# Initial-state dependence: two potentials for one stationary density

Two systems of two non-interacting electrons can share one density at all times although their potentials differ by more than a constant. The potential is therefore a functional of the density and of the initial state together. The proof constructs both systems from the two lowest states of a sech-squared well.

## Premises and conventions

The electrons move in one dimension with coordinate $z$ and mass $m$, and they do not interact. With a length $a$, set $x=z/a$ and measure energies in $E_a=\hbar^2/(ma^2)$, times in $\tau=\hbar/E_a$ and densities in $1/a$. The one-particle Hamiltonian is then

$$h[v]=-\frac12\frac{d^2}{dx^2}+v(x).$$

A prime denotes $d/dx$. Two potentials that differ by a function $c(t)$ of time alone count as the same potential, because $c(t)$ changes the state by a phase factor and leaves the density unchanged.

The Runge–Gross theorem is used in the following form. Let the potentials be Taylor-expandable in time about $t=0$, and let the density fall off fast enough for the surface terms at infinity to vanish. Then two potentials that differ by more than $c(t)$ produce different densities from the *same* initial state $\Phi(0)$. Hence $v=v[n,\Phi(0)]$. To show that the second argument cannot be dropped, it suffices to find two initial states and two different potentials with one common density.

The two initial states are:

- $\Phi_A$, the Slater determinant in which two real orthonormal orbitals $\varphi_0$ and $\varphi_1$ each hold one spin-up electron. Its density is $n=\varphi_0^2+\varphi_1^2$.
- $\Phi_B$, the spin singlet in which one real orbital $\chi$ holds both electrons. Its density is $2\chi^2$.

Let $\varphi_0,\varphi_1$ be the two lowest bound states of $h[v]$, with energies $\varepsilon_0<\varepsilon_1$. The ground state $\varphi_0$ has no node and is taken positive, so $n>0$ everywhere. The choice

$$\chi=\sqrt{n/2}$$

is therefore smooth, positive and normalised, and it gives $\Phi_B$ the density $n$.

## The second potential in terms of the first

For $\Phi_B$ to be stationary in a potential $w$, its orbital must satisfy $-\tfrac12\chi''+w\chi=E\chi$. Since $\chi$ has no zero, division is allowed:

$$w=E+\frac{\chi''}{2\chi}. \tag{1}$$

To compare $w$ with $v$, write the two orbitals of $\Phi_A$ in polar form,

$$\varphi_0=R\cos\theta,\qquad \varphi_1=R\sin\theta,\qquad R=\sqrt n,\qquad \theta=\arctan\frac{\varphi_1}{\varphi_0}.$$

The angle is smooth because $\varphi_0>0$. Differentiating twice gives

$$\varphi_0''=(R''-R\theta'^2)\cos\theta-(2R'\theta'+R\theta'')\sin\theta,$$

$$\varphi_1''=(R''-R\theta'^2)\sin\theta+(2R'\theta'+R\theta'')\cos\theta.$$

Multiply the first line by $\cos\theta$ and the second by $\sin\theta$, then add. The terms with $\theta''$ cancel:

$$\varphi_0''\cos\theta+\varphi_1''\sin\theta=R''-R\theta'^2.$$

The Schrödinger equations $\varphi_j''=2(v-\varepsilon_j)\varphi_j$ turn the left side into $2R\,(v-\varepsilon_0\cos^2\theta-\varepsilon_1\sin^2\theta)$. Division by $2R$ yields

$$\frac{R''}{2R}=v-\varepsilon_0\cos^2\theta-\varepsilon_1\sin^2\theta+\frac{\theta'^2}{2}.$$

Because $\chi=R/\sqrt2$, the ratio $\chi''/\chi$ equals $R''/R$. Inserting this in (1) and using $\sin^2\theta=1-\cos^2\theta$ gives

$$w-v=E-\varepsilon_1+(\varepsilon_1-\varepsilon_0)\cos^2\theta+\frac{\theta'^2}{2}. \tag{2}$$

## The sech-squared well

Take $v(x)=-3\,\mathrm{sech}^2x$ and abbreviate $s=\mathrm{sech}\,x$, $q=\tanh x$, so that $s'=-sq$, $q'=s^2$ and $q^2=1-s^2$. Then

$$(s^2)''=4s^2-6s^4,\qquad (sq)''=sq-6s^3q,$$

and therefore

$$h[v]\,s^2=-2s^2,\qquad h[v]\,sq=-\tfrac12\,sq.$$

The norms follow from the substitution $dq=s^2dx$:

$$\int_{-\infty}^{\infty}s^4dx=\int_{-1}^{1}(1-q^2)\,dq=\frac43,\qquad \int_{-\infty}^{\infty}s^2q^2dx=\int_{-1}^{1}q^2dq=\frac23.$$

The normalised orbitals and their energies are

$$\varphi_0=\frac{\sqrt3}{2}\,\mathrm{sech}^2x,\quad \varepsilon_0=-2;\qquad \varphi_1=\sqrt{\frac32}\,\mathrm{sech}\,x\,\tanh x,\quad \varepsilon_1=-\frac12 .$$

They have no node and one node, so by the node theorem for one-dimensional bound states they are the two lowest states. With $1+2\sinh^2x=\cosh2x$ their density is

$$n=\frac34\,\frac{1+2\sinh^2x}{\cosh^4x}=\frac{3\cosh2x}{4\cosh^4x}. \tag{3}$$

The angle obeys $\tan\theta=\varphi_1/\varphi_0=\sqrt2\,\sinh x$. Hence

$$\cos^2\theta=\frac1{1+2\sinh^2x}=\mathrm{sech}\,2x,\qquad \theta'=\sqrt2\,\cosh x\,\cos^2\theta=\frac{\sqrt2\,\cosh x}{\cosh2x}.$$

Using $2\cosh^2x=1+\cosh2x$,

$$\frac{\theta'^2}{2}=\frac{\cosh^2x}{\cosh^22x}=\frac12\,\mathrm{sech}\,2x+\frac12\,\mathrm{sech}^22x.$$

The level spacing is $\varepsilon_1-\varepsilon_0=\tfrac32$. All $x$-dependent terms in (2) vanish at infinity, so the convention $w(\pm\infty)=0$ fixes $E=\varepsilon_1=-\tfrac12$. The sum of the terms is

$$u\equiv w-v=2\,\mathrm{sech}\,2x+\frac12\,\mathrm{sech}^22x, \tag{4}$$

$$w=-3\,\mathrm{sech}^2x+2\,\mathrm{sech}\,2x+\frac12\,\mathrm{sech}^22x. \tag{5}$$

The difference $u$ falls from $\tfrac52$ at $x=0$ to zero at infinity, so it is not a constant.

## One density, two initial states

Both initial states are eigenstates of their own Hamiltonians:

$$\Phi_A(t)=e^{-i(\varepsilon_0+\varepsilon_1)t}\,\Phi_A(0)\ \text{ in } v,\qquad \Phi_B(t)=e^{-2iEt}\,\Phi_B(0)\ \text{ in } w.$$

The phases cancel in the density, and both evolutions give (3) at every time. Thus

$$v[n,\Phi_A]=v,\qquad v[n,\Phi_B]=w,\qquad w-v\neq c(t).$$

A functional of the density alone returns one potential for one density history and cannot return both. This proves the initial-state dependence.

**Agreement with the Runge–Gross theorem.** The theorem compares potentials for one fixed initial state. It therefore requires that $\Phi_A$, placed in $w$, should not keep the density $n$. This can be checked directly. At $t=0$ the orbitals of $\Phi_A$ are real and obey

$$\partial_t\varphi_j=-i\,(h[v]+u)\,\varphi_j=-i(\varepsilon_j+u)\varphi_j .$$

For the current $j=\sum_j\mathrm{Im}(\varphi_j^*\varphi_j')$ this gives

$$\partial_t j\big|_{0}=\sum_j\mathrm{Im}\left\{i(\varepsilon_j+u)\varphi_j\varphi_j'-i\varphi_j\left[(\varepsilon_j+u)\varphi_j\right]'\right\}=-n\,u'.$$

The continuity equation $\partial_tn=-j'$ then yields

$$\partial_t^2n\big|_{0}=(n\,u')'. \tag{6}$$

Near the centre, $\mathrm{sech}\,2x=1-2x^2+\dots$ gives $u=\tfrac52-6x^2+\dots$, so $u'(0)=0$ and $u''(0)=-12$. Hence $\partial_t^2n(0,t)|_0=-12\,n(0)$. The initial current is zero, so the first time derivative of the density vanishes, and

$$n(0,t)=n(0)\left[1-6t^2+O(t^3)\right]. \tag{7}$$

The density at the centre starts to fall, so $\Phi_A$ does not keep the density $n$ in $w$, in agreement with the theorem.

**Agreement with the Hohenberg–Kohn theorem.** That theorem compares ground states. The state $\Phi_A$ has energy $\varepsilon_0+\varepsilon_1=-\tfrac52$ in $v$, whereas two electrons of opposite spin in $\varphi_0$ have energy $-4$. So $\Phi_A$ is not the ground state of $v$, and the theorem does not forbid a second potential with the same density.

**Consequence for the Kohn–Sham potential.** Suppose that $n$ is also the density of an interacting system with initial state $\Psi_0$ in an external potential $v_{\rm ext}$. The exchange-correlation potential is defined by $v_{\rm xc}=v_s-v_{\rm ext}-v_{\rm H}[n]$, where $v_s$ is the Kohn–Sham potential and $v_{\rm H}$ the Hartree potential. The choices $\Phi_A$ and $\Phi_B$ for the Kohn–Sham initial state give $v_s=v$ and $v_s=w$. With $v_{\rm ext}$ and $v_{\rm H}[n]$ unchanged,

$$v_{\rm xc}[n,\Psi_0,\Phi_B]-v_{\rm xc}[n,\Psi_0,\Phi_A]=u(x).$$

## Shape of the second potential

With $C=\cosh2x\ge1$ and $\mathrm{sech}^2x=2/(1+C)$, equation (5) becomes

$$w=-\frac6{1+C}+\frac2C+\frac1{2C^2},\qquad \frac{dw}{dC}=\frac{4C^3-5C^2-4C-1}{C^3(1+C)^2}.$$

The coefficients of the cubic change sign once, so by Descartes' rule it has one positive root $C_*$. The cubic equals $-6$ at $C=1$, hence $C_*>1$. As $|x|$ grows, $w$ first falls and then rises. It is a double well with minima at $x=\pm x_*$, where $x_*=\tfrac12\,\mathrm{arcosh}\,C_*$, and the top of its central barrier, $w(0)=-\tfrac12$, coincides with the orbital energy $E$.

The potential energy in units of $E_a$ is plotted against $x=z/a$ for the sech-squared well $v$ and for the second potential $w$, with the orbital energy $E$ as a horizontal line. The single well $v$ is much deeper at the centre, where $w$ has a barrier whose top touches the line. Far from the centre the two potentials approach each other and vanish.

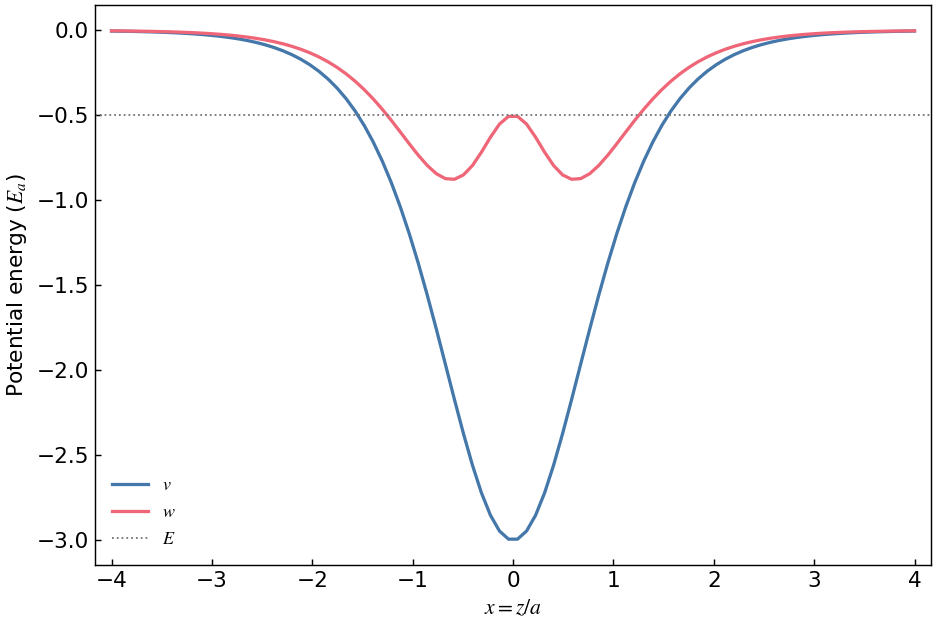

## Numerical illustration

Consider a one-dimensional model of a semiconductor quantum well with $a=$ 5 nm and an assumed effective mass of 0.07 free-electron masses. The units of energy and time are

$$E_a=\frac{\hbar^2}{ma^2},\qquad \tau=\frac{\hbar}{E_a},$$

with the values 43.5 meV and 15.1 fs. The first potential is a single well of depth $3E_a$, that is 131 meV. The cubic has the root $C_*=$ 1.860, which places the minima of the second potential at a distance of 3.08 nm from the centre, with the value −38.2 meV. The central barrier rises 16.5 meV above them.

Equations (3) and (5) give the common density and the two potentials:

| $z/a$ | $n$ (1/nm) | $v$ (meV) | $w$ (meV) |
|---|---|---|---|
| 0 | 0.150 | −131 | −21.8 |
| 1/2 | 0.143 | −103 | −37.2 |
| 1 | 0.0995 | −54.9 | −30.2 |
| 2 | 0.0204 | −9.23 | −6.01 |

At the centre the potentials differ by $\tfrac52E_a$, or 109 meV, while the density is the same. If $\Phi_A$ is instead placed in $w$ at $t=0$, the quadratic term of (7) reaches 1 percent of the central density at $t=\tau\sqrt{f/6}$, where $f$ is that fraction. This time is 0.617 fs.